**Exercise.** Electrons injected into an insulating film fill its traps and push the Fermi level toward the band edge. To measure the trap density, raise the voltage, find the step by which the Fermi level moved, and divide the added trapped charge (counted in electrons per volume) by that step. The result is plotted at the middle of the step.

The figure tests this procedure by calculation, without noise, on an invented film with two narrow groups of traps. The experimenter controls two settings: step and temperature.

1. In panel (a), the 120 meV curve has a shoulder on each side of a higher centre. Use one shoulder to find how many traps per cm³ one group contains, and explain the height of the centre.
2. Call the groups separable if a single sharp level is read narrower than the peak spacing. At 300 K, can a finer step achieve this? At 150 K, what is the largest step allowed?
3. Estimate the highest temperature at which any step could meet the criterion.

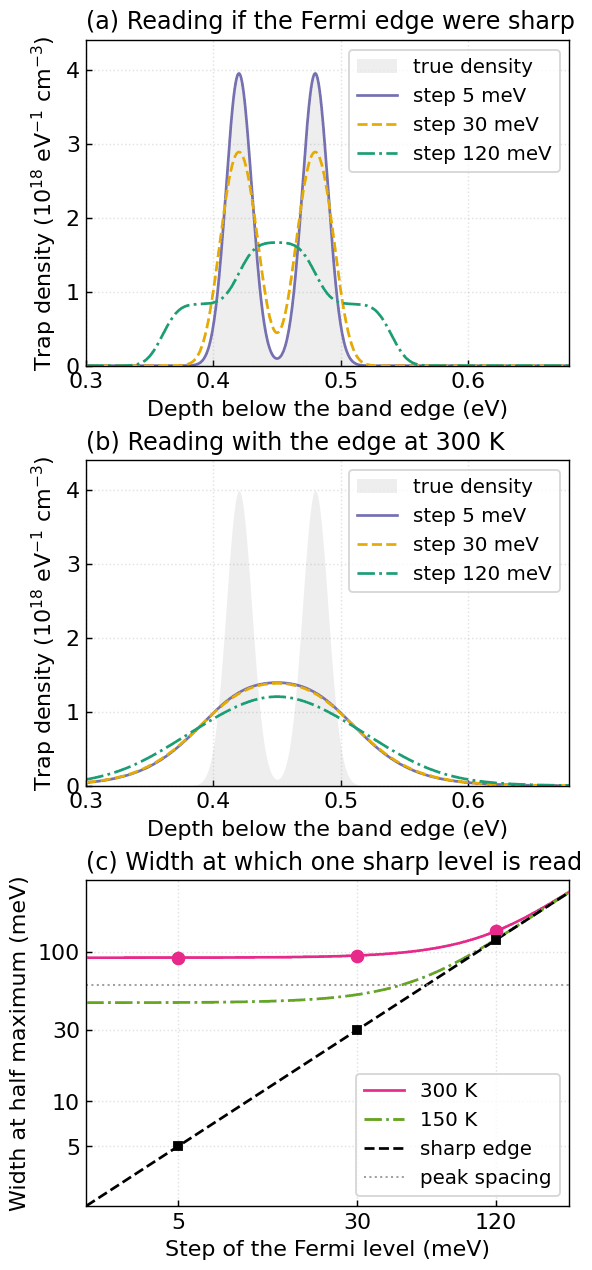

**Solution.**

**1.** The reading is an average over a window as wide as the step. Centred on the left shoulder, at 0.38 eV, the window runs from 0.32 to 0.44 eV and holds only the shallower group. The shoulder's height is about $0.84\times10^{18}$ eV⁻¹ cm⁻³, so the group contains

$$0.84\times10^{18}\times0.12\approx1.0\times10^{17}\ \text{cm}^{-3}.$$

At 0.45 eV the window spans 0.39 to 0.51 eV and holds both groups, so the curve stands twice as high. The coarse step loses the shape but still counts the traps correctly.

**2.** At 300 K, no. In panel (c) the magenta curve levels off above the dotted line, however small the step. The Fermi edge is itself a gradual change in filling, so even a tiny shift alters the occupation of traps over a range of several $kT$ (Boltzmann constant times temperature). Panel (b) shows the consequence: the 5 and 30 meV curves almost coincide, with one hump.

The finer step also has a price. The Fermi shift is deduced from a ratio of currents, so a given relative current noise produces a fixed absolute error in it. Going from 30 to 5 meV makes the relative error six times larger, for almost no gain in resolution.

At 150 K, the green curve meets the dotted line at a step of just under 50 meV. Working not far below that crossing keeps the groups separable and the noise low.

**3.** The flat part of each curve is purely thermal, so its height is proportional to temperature; the green plateau is indeed half the magenta one. With about 90 meV at 300 K and a spacing of 60 meV,

$$T\approx300\ \text{K}\times\frac{60}{90}=200\ \text{K}.$$

At this limit only a vanishingly small step would do. Further cooling is what makes room for a usable one.